# Ramp-rate dependence of an apparent critical voltage

## Statement

The gate of a p-GaN transistor is held at temperature $T$, with source and drain grounded. The gate-source voltage $V\ge 0$ is a forward bias. At constant $V$ the gate has the life

$$t_f(V)=t_0\,e^{-\gamma V},\qquad t_0>0,\quad \gamma>0. \tag{1}$$

A fresh gate is ramped as $V=Rt$ with constant $R>0$. The apparent critical voltage $V_c$ is the voltage at which this ramp reaches failure. If damage accumulates linearly, then

$$\boxed{V_c=\frac{1}{\gamma}\ln\left(1+\gamma R t_0\right)} \tag{2}$$

Two properties belong to the result.

**Slope.** Per decade of ramp rate,

$$\frac{dV_c}{d\log_{10}R}=\frac{\ln 10}{\gamma}\left(1-e^{-\gamma V_c}\right), \tag{3}$$

which tends to $\ln(10)/\gamma$ when $\gamma R t_0\to\infty$.

**No threshold.** $V_c\to 0$ when $R\to 0$. For every positive voltage there is a ramp slow enough to fail below it, so $V_c$ marks no boundary between safe and unsafe bias.

**Conventions.** $\ln$ is the natural logarithm, $\gamma$ has the unit V$^{-1}$, and $x=\gamma R t_0$ is the dimensionless ramp rate. "Life" has one of two meanings. In the deterministic reading it is the time at which a gate fails. In the statistical reading it is the time at which the surviving fraction of a population has fallen to $1/e$, and $V_c$ is then the ramp voltage at which the surviving fraction is $1/e$. The first derivation proves the result in the deterministic reading, the second in the statistical one, where a memoryless failure rate takes the place of accumulated damage.

## Values for a model gate

The model gate has an assumed voltage acceleration $\gamma=$ 5 V$^{-1}$ and an assumed life of 1000 s at an assumed reference bias of 9 V. Equation (1) then gives $t_0=$ 3.49 × 10²² s. All values below that use these parameters belong to the model.

| Ramp rate $R$ (V/s) | $V_c$ (V) | Ramp duration $V_c/R$ (s) | Life at constant $V_c$ (s) |
|---|---|---|---|
| 0.01 | 9.78 | 978 | 20 |
| 0.1 | 10.24 | 102 | 2 |
| 1 | 10.70 | 10.7 | 0.200 |
| 10 | 11.16 | 1.12 | 0.0200 |

Each decade of rate raises $V_c$ by 0.461 V, which agrees with $\ln(10)/\gamma$ to the printed figures. The rate at which $x=1$, where the factor in (3) has dropped to one half, is $1/(\gamma t_0)=$ 5.73 × 10⁻²⁴ V/s.

## First derivation: damage integral

**Damage law.** Let $D$ be the fraction of life consumed, with $D=0$ for a fresh gate and $D=1$ at failure. Linear accumulation means that a time $dt$ spent at voltage $V$ consumes the fraction $dt/t_f(V)$, whatever damage is already present:

$$\frac{dD}{dt}=\frac{1}{t_f(V(t))}=\frac{e^{\gamma V(t)}}{t_0}. \tag{4}$$

At constant $V$ this integrates to $D=t/t_f(V)$, and $D=1$ returns the life (1).

**Ramp.** With $V=Rt$ one has $dt=dV/R$. The damage on reaching voltage $V$ is

$$D(V)=\frac{1}{R t_0}\int_0^{V}e^{\gamma u}\,du=\frac{e^{\gamma V}-1}{\gamma R t_0}. \tag{5}$$

This function rises strictly from zero without bound, so it takes the value 1 at one voltage. Setting $D(V_c)=1$ gives

$$e^{\gamma V_c}=1+\gamma R t_0, \tag{6}$$

and the logarithm of (6) is (2).

**Slope.** Differentiate (6) with respect to $\ln R$. The left side gives $\gamma e^{\gamma V_c}\,dV_c/d\ln R$. The right side gives $\gamma R t_0$, which equals $e^{\gamma V_c}-1$ by (6). Hence

$$\frac{dV_c}{d\ln R}=\frac{1}{\gamma}\left(1-e^{-\gamma V_c}\right).$$

Since $d\ln R=\ln(10)\,d\log_{10}R$, multiplication by $\ln 10$ gives (3). For $x\to\infty$, (6) gives $e^{-\gamma V_c}=1/(1+x)\to 0$, and the slope tends to $\ln(10)/\gamma$.

**No threshold.** The inequality $\ln(1+x)\le x$ turns (2) into $V_c\le R t_0$. Given any voltage $V_*>0$, every ramp with $R<V_*/t_0$ fails below $V_*$. $\qquad\blacksquare$

## Second derivation: survival on a voltage staircase

This route has no damage variable and evaluates no integral. It multiplies survival probabilities over small voltage steps and sums a geometric series.

**Failure law.** A gate that is alive at voltage $V$ fails within the next $dt$ with probability $h(V)\,dt$, independent of its history. At constant $V$ the surviving fraction is $e^{-h(V)t}$, which reaches $1/e$ at $t=1/h(V)$. This time is the life in the statistical reading, so (1) requires

$$h(V)=\frac{e^{\gamma V}}{t_0}. \tag{7}$$

**Bounds for one step.** Divide the ramp from 0 to $V$ into $n$ equal voltage steps. Each step has height $V/n$ and lasts $\Delta t=V/(nR)$. During step $k$, with $k=0,1,\dots,n-1$, the voltage lies between $kV/n$ and $(k+1)V/n$. Because $h$ increases with voltage, the failure rate lies between

$$h_k=\frac{e^{\gamma kV/n}}{t_0}\quad\text{and}\quad h_{k+1}=e^{\gamma V/n}\,h_k.$$

Let $P(s)$ be the probability that a gate alive at the start of the step is still alive a time $s$ later. It obeys $P(0)=1$ and $dP/ds=-hP$. Therefore

$$\frac{d}{ds}\left(P\,e^{h_k s}\right)=(h_k-h)\,P\,e^{h_k s}\le 0,$$

so $P(\Delta t)\le e^{-h_k\Delta t}$. With $h_{k+1}$ in place of $h_k$ the derivative is non-negative, so $P(\Delta t)\ge e^{-h_{k+1}\Delta t}$.

**Product over the steps.** The probability $S(V)$ of reaching voltage $V$ alive is the product of the $n$ step probabilities. Taking $-\ln$ of the bounds gives

$$A_n\le -\ln S(V)\le e^{\gamma V/n}A_n,\qquad A_n=\sum_{k=0}^{n-1}h_k\,\Delta t. \tag{8}$$

The sum is a geometric series with ratio $e^{\gamma V/n}$:

$$A_n=\frac{V}{nRt_0}\,\frac{e^{\gamma V}-1}{e^{\gamma V/n}-1}. \tag{9}$$

**Limit of small steps.** As $n\to\infty$, $n\left(e^{\gamma V/n}-1\right)\to\gamma V$ and $e^{\gamma V/n}\to 1$. Both bounds in (8) tend to the same value, and

$$S(V)=\exp\left[-\frac{e^{\gamma V}-1}{\gamma R t_0}\right]. \tag{10}$$

The condition $S(V_c)=1/e$ requires the bracket to equal $-1$. This gives $e^{\gamma V_c}=1+\gamma R t_0$, which is (2).

**Slope.** Compare two ramps whose rates differ by a factor of 10. From (2),

$$V_c(10R)-V_c(R)=\frac{1}{\gamma}\ln\frac{1+10x}{1+x}
=\frac{\ln 10}{\gamma}-\frac{1}{\gamma}\ln\left(1+\frac{9}{1+10x}\right). \tag{11}$$

The second form follows from $10(1+x)=(1+10x)+9$. The subtracted term is positive and smaller than $9/(10\gamma x)$, so the increment per decade tends to $\ln(10)/\gamma$ for $x\to\infty$. For the two slowest ramps of the table, the model's value of the bound $9/(10\gamma x)$ is 1.03 × 10⁻²² V.

The local slope (3) follows from the same comparison for a rate ratio $1+\epsilon$. The increment is then $\gamma^{-1}\ln[1+\epsilon x/(1+x)]$. Divided by $\log_{10}(1+\epsilon)$, it tends for $\epsilon\to 0$ to $(\ln 10/\gamma)\,x/(1+x)$, and $x/(1+x)=1-e^{-\gamma V_c}$.

**No threshold.** Fix any $V>0$ in (10) and let $R\to 0$. The exponent tends to $-\infty$, so $S(V)\to 0$: no positive voltage is reached alive in the limit of slow ramps. $\qquad\blacksquare$

## What each route assumes

**Shared premises.**

- The life law (1) holds with the same $\gamma$ and $t_0$ from zero bias to $V_c$.
- The rate of damage or failure depends on the instantaneous voltage and not on $R$. 
- The ramp starts at zero bias on a fresh gate and is linear in time.

**The damage integral** assumes that a gate carries a memory of past stress, and that identical gates fail at the same voltage. Linearity in $D$ can be weakened. Suppose $dD/dt=g(D)\,k(V)$ with $g>0$ and finite $G=\int_0^1 dD/g(D)$. Constant stress gives $t_f=G/k(V)$. Separation of variables on the ramp gives $G=\int k\,dt$, that is $\int dt/t_f=1$, which is again the condition $D(V_c)=1$ in (5). It is thus sufficient that voltage and accumulated damage enter the rate as separate factors.

**The staircase** assumes the opposite about memory: a surviving gate is as good as new. Failure voltages then scatter even among identical gates. Setting $S=1-q$ in (10) gives the voltage by which a fraction $q$ has failed,

$$V_q=\frac{1}{\gamma}\ln\left[1+\gamma R t_0\ln\frac{1}{1-q}\right]. \tag{12}$$

In the model at 1 V/s, the voltages for $q=1/10$ and $q=9/10$ lie 0.617 V apart.

**What separates the two.** Both sets of premises lead to the same $V_c(R)$, so a series of characteristic voltages against rate cannot decide between them. A prior stress can. After half a life at constant $V$, the first set leaves a remaining life of $t_f(V)/2$ at that voltage. The second gives each survivor the full characteristic life $t_f(V)$.

## Consequences

**A ramp as a life test.** Inserting (6) into (1) gives

$$t_f(V_c)=\frac{t_0}{1+\gamma R t_0}=\frac{1-e^{-\gamma V_c}}{\gamma R}. \tag{13}$$

A ramp that fails at $V_c$ is therefore equivalent to a constant stress at $V_c$ for the time (13), which is the last column of the table.

**Where the damage arises.** By (5), the share of damage accumulated in the last interval $\delta$ below $V_c$ is

$$1-\frac{e^{\gamma(V_c-\delta)}-1}{e^{\gamma V_c}-1}.$$

For the model at 1 V/s and $\delta=$ 1 V this share is 0.993.

**A hidden threshold.** Suppose that no damage occurs below a voltage $V_{th}$ and that (1) holds above it. The integral in (5) then starts at $V_{th}$, and $D=1$ gives

$$V_c^{th}=\frac{1}{\gamma}\ln\left(e^{\gamma V_{th}}+\gamma R t_0\right). \tag{14}$$

For $\gamma R t_0\gg e^{\gamma V_{th}}$ this has the same logarithmic rise as (2). For $R\to 0$ it tends to $V_{th}$ instead of zero. With an assumed threshold of 8 V, the model's critical voltage at 1 V/s is raised by 2.70 × 10⁻⁷ V. The two laws part near the rate $e^{\gamma V_{th}}/(\gamma t_0)=$ 1.35 × 10⁻⁶ V/s, where (14) gives 8.14 V and (2) gives 8 V. A logarithmic rise seen at faster rates is thus explained without a threshold, but does not exclude one.

How slow must a ramp be before a hidden threshold shows in the critical voltage? The plot compares (2) and (14) over the ramp rate for the model gate, with $\gamma=$ 5 V$^{-1}$, $t_0=$ 3.49 × 10²² s and $V_{th}=$ 8 V held fixed. Well above the marked rate the two curves coincide, while below it (14) levels off at $V_{th}$ and (2) keeps falling.

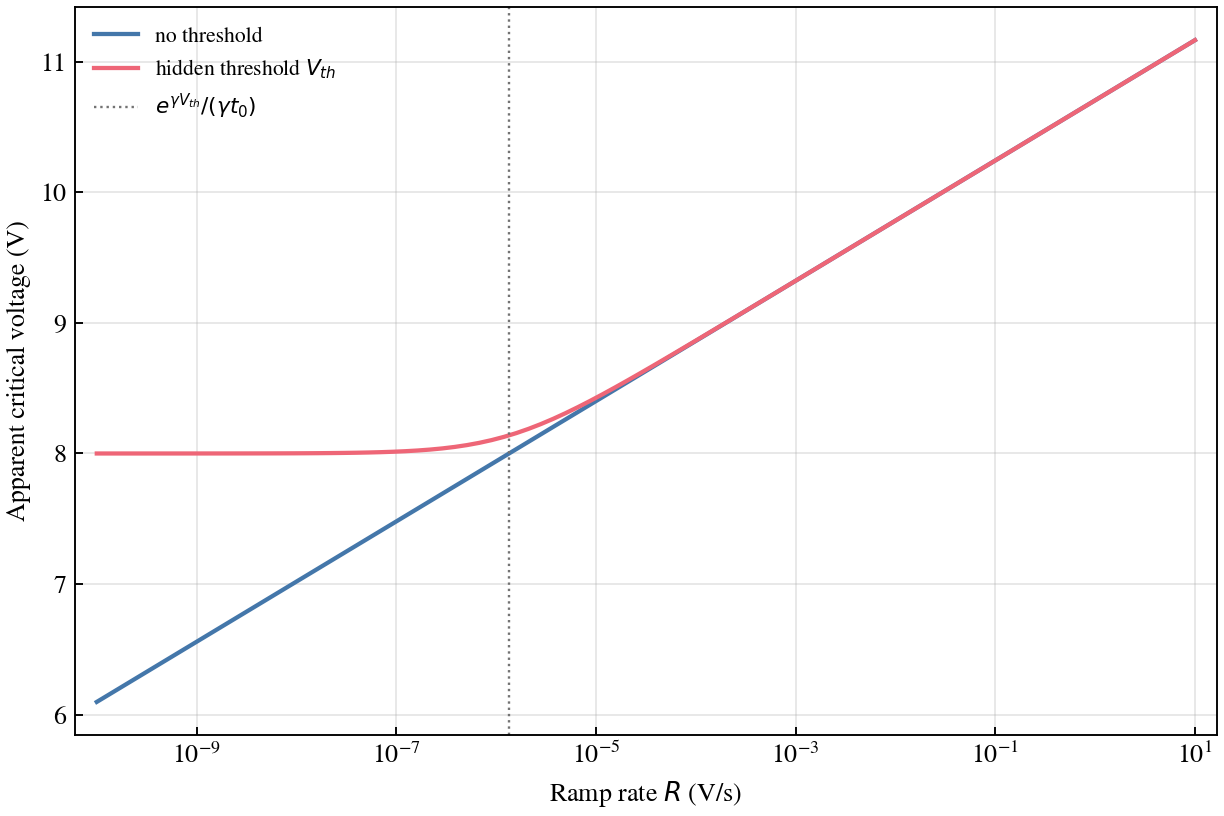

**Parameters from two ramps.** Let two ramps at $R_1=$ 0.1 V/s and $R_2=$ 10 V/s give the made-up readings $V_1=$ 10.2 V and $V_2=$ 11.1 V. Dividing (6) for the two ramps gives

$$\frac{R_2}{R_1}=\frac{e^{\gamma V_2}-1}{e^{\gamma V_1}-1}.$$

Dropping the ones leaves

$$\gamma=\frac{\ln(R_2/R_1)}{V_2-V_1}, \tag{15}$$

which is 5.12 V$^{-1}$. The larger of the dropped terms relative to the one kept is $e^{-\gamma V_1}=$ 2.15 × 10⁻²³. Equations (1) and (13) then give the life at another constant voltage,

$$t_f(V)=\frac{1-e^{-\gamma V_1}}{\gamma R_1}\,e^{\gamma(V_1-V)}.$$

At 7 V it is 2.52 × 10⁷ s, on the premise that (1) holds with the same $\gamma$ down to that voltage.